PENALTY ERROR BOUND FOR NEAR-INCOMPRESSIBLE OXIDE FLOW
Margin comments on the statement and its proof

Statement. A viscous oxide fills Ω. Its velocity on ∂Ω is prescribed and has zero net flux. Let (u, p) be the incompressible Stokes solution with zero-mean pressure, and let u_L be the velocity obtained when div u = 0 is replaced by p_L = −L div u_L with L > 0. Then

‖ε(u_L) − ε(u)‖ ≤ ‖p‖/(c L),

where c is the inf-sup constant of Ω.

[1] Beside "viscous oxide": premises and notation

Ω is a bounded connected Lipschitz domain in d = 2 or 3 dimensions. The viscosity μ > 0 is constant until comment 8. The strain rate is ε(v) = ½(∇v + ∇vᵀ). Products (a, b) and norms ‖a‖ are those of L²(Ω), with tensors contracted over all components. V is the space of H¹ vector fields that vanish on ∂Ω, and M is the space of L² functions with zero mean. The boundary velocity g is the trace of some H¹ field, and ∫ g·n dS = 0 over ∂Ω. The body force f is a bounded linear functional on V, written (f, v).

Both velocities equal g on ∂Ω. For every v in V they satisfy

(S) 2μ(ε(u), ε(v)) − (p, div v) = (f, v), with div u = 0,
(P) 2μ(ε(u_L), ε(v)) − (p_L, div v) = (f, v), with p_L = −L div u_L.

L has the unit of a viscosity. The minus sign makes p_L positive where the flow converges.

[2] Beside "the inf-sup constant": which norm stands below

Define c as the largest number for which

sup over v ≠ 0 in V of (q, div v)/‖ε(v)‖ ≥ c‖q‖ for every q in M.

Another definition has ‖∇v‖ in the denominator; call its constant c′. The symmetric part of a matrix is no longer than the matrix, so ‖ε(v)‖ ≤ ‖∇v‖. Hence c ≥ c′, and the bound remains true with c′ in place of c. Nečas' inequality gives c′ > 0 under the premises on Ω, so c > 0 as well.

[3] Beside "let u and u_L be the solutions": why they exist

For smooth v with compact support, two integrations by parts give ∫ ∂ᵢvⱼ ∂ⱼvᵢ = ∫ (div v)². Expanding the square of ε(v) then yields

2‖ε(v)‖² = ‖∇v‖² + ‖div v‖²,

and density extends this to all of V. With Poincaré's inequality, ‖ε(v)‖ is therefore a norm on V equivalent to the H¹ norm.

Penalty problem: take an H¹ field G with trace g and write u_L = G + z, with z in V. The form 2μ(ε(z), ε(v)) + L(div z, div v) is bounded and coercive on V. The Lax–Milgram theorem gives one z, hence one u_L.

Stokes problem: div G has zero mean, because its integral is the net flux of g. Since c > 0, the closed range theorem says that div maps V onto M. So a field in V can be subtracted from G to make it divergence-free. Lax–Milgram on the divergence-free part of V then gives u. The functional 2μ(ε(u), ε(v)) − (f, v) vanishes for every divergence-free v in V, and the same theorem represents it as (p, div v) with one p in M.

[4] Beside "subtract": the equation for the error

Set e = u_L − u and q = p_L − p. The two velocities share their boundary values, so e lies in V and may serve as a test field. Subtracting (S) from (P) gives

(1) 2μ(ε(e), ε(v)) = (q, div v) for every v in V.

Since div u = 0,

(2) div e = div u_L = −p_L/L = −(p + q)/L.

The flux condition enters here a second time. By the divergence theorem ∫ div u_L = ∫ g·n dS = 0, so p_L has zero mean. As p has zero mean by choice, q lies in M. Without this the inf-sup inequality could not be applied to q.

[5] Beside "test with the error": the energy identity

Put v = e in (1) and insert (2):

2μ‖ε(e)‖² = −(q, p + q)/L.

Move the square of q to the left:

(3) 2μ‖ε(e)‖² + ‖q‖²/L = −(q, p)/L.

The Cauchy–Schwarz inequality bounds the right side by ‖q‖‖p‖/L. Dropping the non-negative term ‖q‖²/L leaves

(4) 2μ‖ε(e)‖² ≤ ‖q‖‖p‖/L.

[6] Beside "by the inf-sup condition": the pressure error is paid for by the strain-rate error

Equation (1) and Cauchy–Schwarz give (q, div v) ≤ 2μ‖ε(e)‖‖ε(v)‖. Divide by ‖ε(v)‖ and take the supremum over v:

(5) c‖q‖ ≤ 2μ‖ε(e)‖.

Insert (5) into (4):

2μ‖ε(e)‖² ≤ 2μ‖ε(e)‖‖p‖/(c L).

If ‖ε(e)‖ = 0, the statement holds trivially. Otherwise divide by 2μ‖ε(e)‖:

(6) ‖ε(u_L) − ε(u)‖ ≤ ‖p‖/(c L).

This is the result. The viscosity has cancelled from the prefactor, but it still acts through p. Putting (6) back into (5) bounds the pressure error too:

(7) ‖p_L − p‖ ≤ 2μ‖p‖/(c²L).

[7] Beside "first order in 1/L": what remains without c

Keep the term dropped in comment 5. Then (3) gives 2μL‖ε(e)‖² ≤ ‖q‖(‖p‖ − ‖q‖). The product on the right is at most ‖p‖²/4, its value at ‖q‖ = ‖p‖/2. Therefore

(8) ‖ε(e)‖ ≤ ‖p‖/√(8μL).

This bound needs no inf-sup constant but falls as L^(−1/2). The inf-sup inequality is what raises the guaranteed order to L^(−1).

[8] Beside "constant viscosity": the change when μ varies

Let μ(x) lie between μ₁ > 0 and μ₂. Steps 4 and 5 hold with μ inside the products, so 2‖√μ ε(e)‖² ≤ ‖q‖‖p‖/L. Step 6 becomes c‖q‖ ≤ 2‖μ ε(e)‖ ≤ 2√μ₂ ‖√μ ε(e)‖. Together they give ‖√μ ε(e)‖ ≤ √μ₂ ‖p‖/(c L). Since ‖√μ ε(e)‖ ≥ √μ₁ ‖ε(e)‖,

‖ε(e)‖ ≤ √(μ₂/μ₁) ‖p‖/(c L).

[9] Beside "lid-driven cavity": a jump in lid speed violates a premise

Take a square cavity whose lid moves with uniform speed U up to a corner where it meets a wall at rest. Suppose an H¹ velocity had these boundary values. For almost every small radius r, the velocity changes by U along the quarter circle about the corner, so U ≤ r∫|∇u| dθ. Cauchy–Schwarz over the angle π/2 gives ∫|∇u|² dθ ≥ 2U²/(πr²). Multiply by r and integrate over r: the lower bound contains ∫ dr/r, which diverges at r = 0. No such H¹ field exists, and the theorem does not apply to that lid. The benchmark below therefore uses a lid speed without jumps.

[10] Beside "c depends on the domain": its value for a disc

Let Ω be a disc of radius R in plane flow, with r the distance from its centre. The value of c follows from the field W in V that satisfies

(9) (ε(W), ε(v)) = (q, div v) for every v in V.

By Cauchy–Schwarz, with equality at v = W, the supremum in comment 2 equals ‖ε(W)‖. Also ‖ε(W)‖² = (q, div W).

Split q first. Let φ range over the H² functions that vanish on the rim together with their gradient. The functions Δφ form a closed subspace of M, because ‖Δφ‖ equals the norm of all second derivatives of φ. A function h in M orthogonal to this subspace is harmonic by Weyl's lemma. Hence q = h + Δφ with orthogonal parts.

For the part Δφ, the field ∇φ lies in V. Two integrations by parts give (ε(∇φ), ε(v)) = (Δφ, div v), so ∇φ solves (9) for this part. Its divergence is Δφ.

For the harmonic part, expand h in terms hₙ that are homogeneous of degree n ≥ 1. Try

wₙ = (r² − R²)∇hₙ/(3n),

which vanishes on the rim. The components of ∇hₙ are harmonic and homogeneous of degree n − 1. Hence Δ[(r² − R²)∇hₙ] = 4∇hₙ + 4(n − 1)∇hₙ = 4n∇hₙ. Because ∇hₙ is divergence-free, div[(r² − R²)∇hₙ] = 2x·∇hₙ = 2n hₙ, where x is the position vector. Thus

div wₙ = (2/3)hₙ and ½(Δwₙ + ∇div wₙ) = ½(4/3 + 2/3)∇hₙ = ∇hₙ.

The last equation is the strong form of (9) for q = hₙ. Sums of the wₙ converge in V, since for any finite sum ‖ε(Σwₙ)‖² = (2/3)‖Σhₙ‖².

Adding both parts gives

‖ε(W)‖² = (2/3)‖h‖² + ‖Δφ‖² ≥ (2/3)‖q‖²,

with equality for harmonic q. Therefore c = √(2/3) for the disc, whatever its radius.

[11] Beside "benchmark": a circular cavity solved in closed form

Let x and y now be Cartesian coordinates from the centre, and let f = 0. The rim is the lid. It slides clockwise with speed (U/2)(1 + y/R), which is U at the top and zero at the bottom. The normal velocity is zero, so the flux condition holds.

Take u = (∂ψ/∂y, −∂ψ/∂x) with

ψ = U(r² − R²)(R + y)/(4R²).

This velocity is divergence-free. On the rim ψ = 0, so the normal velocity vanishes, and ∂ψ/∂r = (U/2)(1 + y/R) is the required clockwise speed. Differentiation gives Δψ = U(R + 2y)/R², hence Δu = (2U/R², 0). The Stokes equation μΔu = ∇p then yields the zero-mean pressure

p = 2μU x/R².

Over the disc, ∫x² = ∫y² = πR⁴/4. So

‖p‖ = √π μU.

The strain rate has ε_xx = −ε_yy = Ux/(2R²) and ε_xy = Uy/(2R²). Its squared length is U²r²/(2R⁴), and integration gives ‖ε(u)‖ = √π U/2.

For the penalty flow try e = (A(r² − R²), 0), which vanishes on the rim. Then div e = 2Ax and p_L = −2ALx. The strong form of (1) is μ(Δe + ∇div e) = ∇(p_L − p). Its x component reads

6Aμ = −2AL − 2μU/R², so A = −μU/[R²(L + 3μ)].

The y component is 0 = 0. By the uniqueness in comment 3, u + e is the penalty solution. Its error has ε_xx = 2Ax, ε_xy = Ay and ε_yy = 0, so ‖ε(e)‖² = ∫(4A²x² + 2A²y²) = (3π/2)A²R⁴ and

(10) ‖ε(e)‖ = √(3π/2) μU/(L + 3μ).

The bound (6) with c = √(2/3) is √(3π/2) μU/L. The error is the bound times L/(L + 3μ). This ratio is below one and tends to one as L grows, so the factor 1/c in (6) cannot be lowered for the disc if the bound is to hold for all L. Bound (8) is attained too, at L = 3μ.

Divided by ‖ε(u)‖, the bound becomes √6 μ/L. For this lid the relative error is governed by the ratio of the two viscosities and does not depend on U or R.

The error curve touches bound (8) at L = 3μ, marked by the vertical line. Plotted against L/μ are the error (10) and the bounds (6) and (8) for the circular cavity with this lid, each divided by ‖ε(u)‖; the curves are the same for every U and R. Towards large L/μ the error approaches bound (6), while bound (8) falls more slowly.

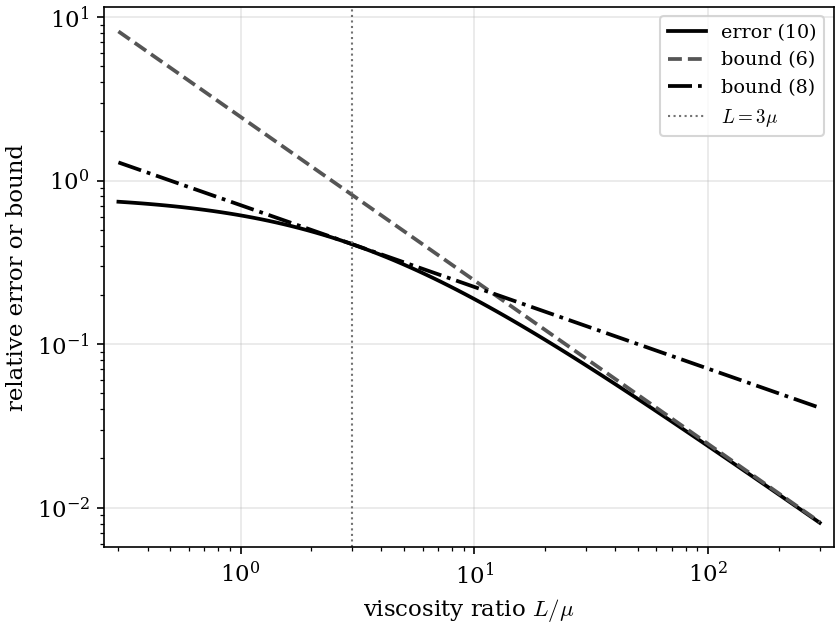

[12] Beside "choose L large": one set of numbers

The model oxide has an assumed viscosity μ = 10¹⁴ Pa s. The other assumed parameters are a cavity radius R = 1 μm, a top lid speed U = 0.001 nm/s and a penalty viscosity L = 10¹⁶ Pa s. Plane-flow norms are integrals over the cross-section, so ‖p‖ has the unit Pa m and a strain-rate norm has the unit m/s.

Pressure norm: ‖p‖ = √π μU = 177.2 Pa m.
Inf-sup constant: c = √(2/3) = 0.8165.
Bound (6): ‖p‖/(c L) = 2.171 × 10⁻¹⁴ m/s.
Error from (10): ‖ε(e)‖ = 2.108 × 10⁻¹⁴ m/s.

Division by the square root of the area, √π R, turns these norms into root-mean-square strain rates: 1.225 × 10⁻⁸ 1/s for the bound and 1.189 × 10⁻⁸ 1/s for the error. Relative to ‖ε(u)‖, the bound is 2.45 percent and the error is 2.38 percent.